**Fourier–Bessel solution for a resistive seed coupled to its electrolyte**

During plating onto a thin seed, current crosses the electrolyte, enters the seed through the interface and runs radially outward to a contact at the wafer edge. The potentials in the seed and the electrolyte determine each other through the local current density. For a cylindrical cell with linear interfacial kinetics, one set of Bessel functions diagonalises the whole problem.

**1. Premises and sign conventions**

The wafer occupies the disc 0 ≤ r ≤ R at z = 0, and the electrolyte fills the cylinder 0 < z < L above it. All fields are axisymmetric and steady. The premises are these.

(a) The electrolyte has uniform conductivity κ and obeys Ohm's law without concentration gradients. Its potential φ(r, z) therefore satisfies Laplace's equation.

(b) The side wall is insulating: ∂φ/∂r = 0 at r = R.

(c) The electrolyte potential at the anode plane is uniform: φ(r, L) = Φ.

(d) The seed has uniform sheet resistance Rs, and its potential V(r) does not vary through its thickness. A continuous ring contact at r = R holds V(R) = 0 and collects the total current.

(e) The interface has an affine current–voltage law,

φ(r, 0) − V(r) = E + ρ i(r),

with constant E and constant ρ > 0. Here ρ is an area resistance, with unit Ω m². The law is taken to hold over the whole range of i on the wafer.

The current density i(r) is positive when conventional current passes from the electrolyte into the seed. Current in the electrolyte then flows towards smaller z, so that

i(r) = κ ∂φ/∂z at z = 0.

The area average of i is ī = (2/R²) ∫₀ᴿ i r dr, and the total current is πR²ī.

**2. The seed equation**

The radial sheet current, per unit length of circumference, is K(r) = −(1/Rs) dV/dr. Charge conservation on a ring between r and r + dr requires the increase of 2πrK to equal the current 2πr i dr received from the electrolyte. Hence

(1/r) d(rK)/dr = i,

and therefore

(1/r) d(r dV/dr)/dr = −Rs i.  (1)

Integrating (1) from the centre, where r dV/dr vanishes, to the edge gives

V′(R) = −(Rs/R) ∫₀ᴿ i r dr = −Rs ī R/2.  (2)

The slope at the edge is fixed by the total current. It is not zero, and this boundary term will drive all the non-uniformity.

**3. Radial modes**

Let kₙ, n = 1, 2, …, be the positive solutions of J₁(kₙR) = 0 in ascending order, and define

wₙ(r) = J₀(kₙr)/J₀(kₙR).

The denominator is nonzero because J₀ and J₁ have no common zero. Bessel's equation and J₀′ = −J₁ give

(1/r) d(r wₙ′)/dr = −kₙ² wₙ, wₙ(R) = 1, wₙ′(R) = 0.  (3)

These modes satisfy the insulating-wall condition. Three integrals are needed.

First, each mode has zero area average:

∫₀ᴿ r wₙ dr = R J₁(kₙR)/[kₙ J₀(kₙR)] = 0.

Second, two different modes are orthogonal with weight r. Multiplying the equation for wₙ by r wₘ, subtracting the same expression with n and m exchanged, and integrating gives

(kₙ² − kₘ²) ∫₀ᴿ r wₙwₘ dr = R[wₙwₘ′ − wₘwₙ′] at r = R,

and the right side is zero by (3).

Third, the norm follows from the derivative

d/dr {(r²/2)[J₀²(kr) + J₁²(kr)]} = r J₀²(kr).

To verify it, insert dJ₀(kr)/dr = −kJ₁(kr) and dJ₁(kr)/dr = kJ₀(kr) − J₁(kr)/r. The products J₀J₁ cancel, and so do the terms rJ₁². Integrating from 0 to R and using J₁(kₙR) = 0,

∫₀ᴿ r wₙ² dr = R²/2.  (4)

By Sturm–Liouville theory the constant function and the wₙ together form a complete set on the disc. The current density can therefore be written

i(r) = ī [1 + Σ cₙ wₙ(r)],  (5)

where sums run over n = 1, 2, …. The constant term is fixed by the average, and the coefficients cₙ remain to be found.

**4. The electrolyte potential**

Expand φ(r, z) = f₀(z) + Σ fₙ(z) wₙ(r). Laplace's equation and (3) give f₀″ = 0 and fₙ″ = kₙ² fₙ. The anode condition gives f₀(L) = Φ and fₙ(L) = 0. The current at the wafer gives κf₀′(0) = ī and κfₙ′(0) = ī cₙ. The solutions are

f₀(z) = Φ − ī(L − z)/κ,

fₙ(z) = −ī cₙ sinh[kₙ(L − z)]/[κkₙ cosh(kₙL)].

Differentiating sinh[kₙ(L − z)] produces a factor −kₙ, so fₙ′(0) = ī cₙ/κ, as required. The full electrolyte potential is

φ(r, z) = Φ − ī(L − z)/κ − (ī/κ) Σ cₙ wₙ(r) sinh[kₙ(L − z)]/[kₙ cosh(kₙL)].  (6)

Setting z = 0 and subtracting E + ρi gives the seed potential required by the electrolyte and the interface:

V(r) = Φ − E − ī(ρ + L/κ) − ī Σ cₙ Zₙ wₙ(r),  (7)

with the modal area resistance

Zₙ = ρ + tanh(kₙL)/(κkₙ).  (8)

**5. Matching to the seed**

Equation (7) must agree with the seed equation (1). The series in (7) should not be differentiated term by term up to the edge: every wₙ has zero slope there, whereas V does not. Projection keeps the edge slope correctly. Multiply the left side of (1) by r wₙ and integrate by parts twice:

∫₀ᴿ wₙ (rV′)′ dr = R wₙ(R)V′(R) − R wₙ′(R)V(R) − kₙ² ∫₀ᴿ r wₙV dr.

The second boundary term vanishes by (3). Insert (2) in the first, and use (4) and (7) in the last integral, where the constant part of V drops out:

∫₀ᴿ wₙ (rV′)′ dr = −Rs ī R²/2 + kₙ² ī cₙ Zₙ R²/2.

The right side of (1), treated in the same way, gives −Rs ī cₙ R²/2. Equating the two and dividing by −Rs ī R²/2,

1 − cₙ kₙ² Zₙ/Rs = cₙ.

Thus cₙ = 1/(1 + kₙ²Zₙ/Rs). With (8) this becomes cₙ = 1/Dₙ, where

Dₙ = 1 + kₙ²ρ/Rs + kₙ tanh(kₙL)/(κRs).  (9)

The current distribution is therefore

**i(r)/ī = 1 + Σ [J₀(kₙr)/J₀(kₙR)] / [1 + kₙ²ρ/Rs + kₙ tanh(kₙL)/(κRs)], J₁(kₙR) = 0, kₙ > 0.**  (10)

Each term of Dₙ is dimensionless: ρ/Rs is an area, and 1/(κRs) is a length.

**6. Convergence, sufficiency and the anode potential**

For large n, kₙ grows as nπ/R, while |J₀(kₙR)| falls as [2/(πkₙR)]^(1/2). Since |J₀(kₙr)| ≤ 1 and Dₙ grows as kₙ²ρ/Rs, the terms of (10) are bounded by a constant times n^(−3/2). The series converges uniformly on the whole disc, and i(r) is continuous.

The projection showed that the coefficients are necessary. They are also sufficient. Let U(r) solve (1) with the current (10), regular at the centre and with U(R) = 0. Repeating the projection for U shows that U and the right side of (7) have the same coefficient on every wₙ. By completeness and continuity they differ by a constant. Choosing Φ so that (7) vanishes at r = R removes that constant:

Φ = E + ī[ρ + L/κ + Σ cₙZₙ].  (11)

This sum converges, because (9) gives cₙZₙ = Rs(1 − cₙ)/kₙ². Equations (6), (7), (10) and (11) determine both potentials for a prescribed ī.

**7. Consequences**

At the edge every wₙ equals 1, so

i(R)/ī = 1 + Σ 1/Dₙ > 1.  (12)

Each term rises with Rs and with κ, and falls with ρ and with L. A more conductive electrolyte thus increases the edge excess when the other parameters are held fixed.

The gap enters through tanh(kₙL). When kₙL → 0, tanh(kₙL)/(κkₙ) tends to L/κ, the resistance of a straight column of electrolyte. When kₙL → ∞, it tends to 1/(κkₙ), which no longer depends on L.

This saturation gives a bound. For every n, tanh(k₁L) ≤ tanh(kₙL) < 1, so Dₙ(L) ≥ tanh(k₁L) Dₙ(∞). Summing the reciprocals shows that increasing the gap from L to any larger value reduces the edge excess Σ 1/Dₙ by at most the fraction 1 − tanh(k₁L).

In the limit κ → ∞ the electrolyte is equipotential, and V differs from −ρi by a constant. Equation (1) then becomes

(1/r)(r i′)′ = λ²i, λ² = Rs/ρ.

Its regular solution is proportional to I₀(λr). Since ∫₀ᴿ r I₀(λr) dr = R I₁(λR)/λ, normalisation to the average gives

i(r)/ī = (λR/2) I₀(λr)/I₁(λR) = 1 + Σ wₙ(r)/(1 + kₙ²/λ²).  (13)

The second equality is (10) in the same limit. Subtracting (10) from (13) puts the finite-conductivity solution in a faster converging form:

i(r)/ī = (λR/2) I₀(λr)/I₁(λR) − Σ sₙ wₙ(r),  (14)

sₙ = 1/(1 + kₙ²/λ²) − 1/Dₙ.

Here sₙ falls as kₙ⁻³, whereas 1/Dₙ falls as kₙ⁻².

**8. The voltage across the seed**

The potential difference between centre and edge can be found in two ways. From the seed, one integration of (1) gives V′(r) = −(Rs/r) ∫₀ʳ i(r′) r′ dr′. Integrating again and exchanging the order of integration,

V(0) − V(R) = Rs ∫₀ᴿ i(r) r ln(R/r) dr.  (15)

From the interface law and (6),

V(0) − V(R) = ρ[i(R) − i(0)] + (ī/κ) Σ [1 − 1/J₀(kₙR)] tanh(kₙL)/(kₙDₙ).  (16)

For given coefficients cₙ, (15) uses only the seed law, and (16), before cₙ = 1/Dₙ is inserted, only the interface and electrolyte laws. Their equality tests the coupling. For a uniform current density, (15) gives Rs ī R²/4.

**9. Numerical illustration**

Consider a wafer of diameter 200 mm with a model copper seed 100 nm thick, in a cell with a gap of 10 cm. The average current density is 10 mA/cm², so the total current is 3.14 A. The following model parameters are assumed: an effective seed resistivity of 2.5 × 10⁻⁸ Ω m, an electrolyte conductivity of 50 S/m and an interfacial area resistance of 2 Ω cm². The results belong to this model.

The sheet resistance is the resistivity divided by the thickness, Rs = 0.250 Ω. With xₙ = kₙR, equation (9) reads

Dₙ = 1 + p xₙ² + q xₙ tanh(xₙL/R),

where p = ρ/(RsR²) = 0.0800 and q = 1/(κRsR) = 0.800. Also λR = p^(−1/2) = 3.54.

The zeros are evaluated from McMahon's expansion,

xₙ ≈ b − 3/(8b) + 3/(128b³), b = (n + 1/4)π.

Its first value agrees with the numerically found root x₁ = 3.8317 to within one part in 10⁴. For this first mode the interface term of D₁ is 1.17 and the electrolyte term is 3.06. The electrolyte therefore contributes more than the interface to levelling the longest-wavelength mode.

Summing 200 terms of (14) gives the profile:

| Position | i/ī | i (mA/cm²) |
|---|---|---|
| r = 0 | 0.711 | 7.11 |
| r = R/2 | 0.807 | 8.07 |
| r = 3R/4 | 0.986 | 9.86 |
| r = R | 1.58 | 15.8 |

Halving the number of terms changes the edge value by less than one part in a thousand. The edge-to-centre current ratio is 2.23.

The plot below shows the profile i(r)/ī for the model conductivity κ = 50 S/m, for a tenth of that value and for the equipotential limit (13), with Rs = 0.250 Ω, ρ = 2 Ω cm², R = 100 mm and L = 10 cm held fixed. As κ rises, the current density falls at the centre and grows at the edge.

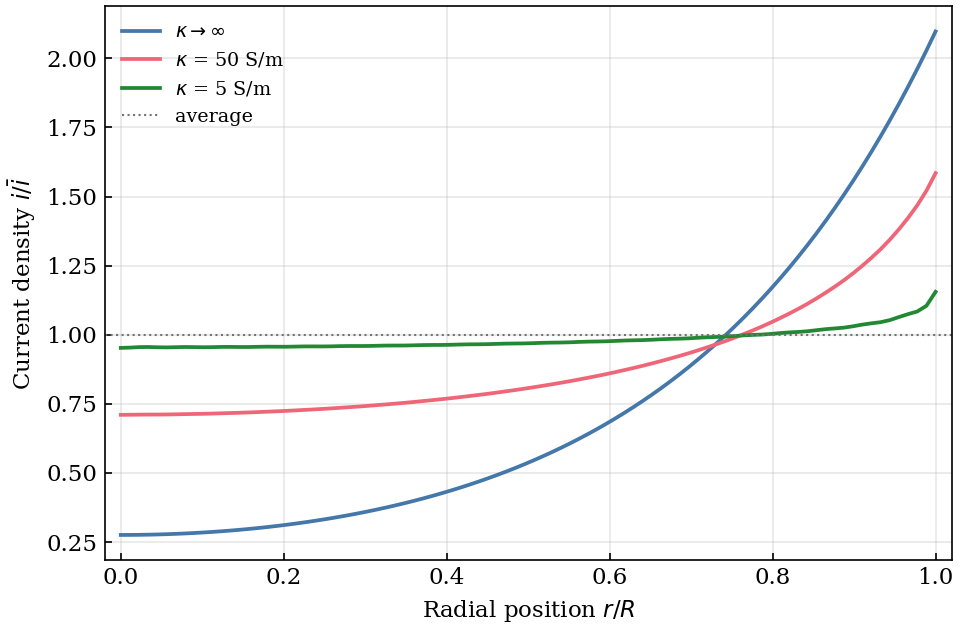

Equation (16) gives a seed voltage V(0) − V(R) of 51.6 mV. Evaluating (15) with the first 12 terms of (14) reproduces it to within one part in a thousand. A uniform current density of the same average would give 62.5 mV. The shift of current towards the edge shortens its path through the seed and lowers the voltage.

Finally, 1 − tanh(k₁L) = 9.39 × 10⁻⁴. By the bound in Section 7, no further increase of the gap can reduce the edge excess i(R)/ī − 1 = 0.583 by more than this fraction.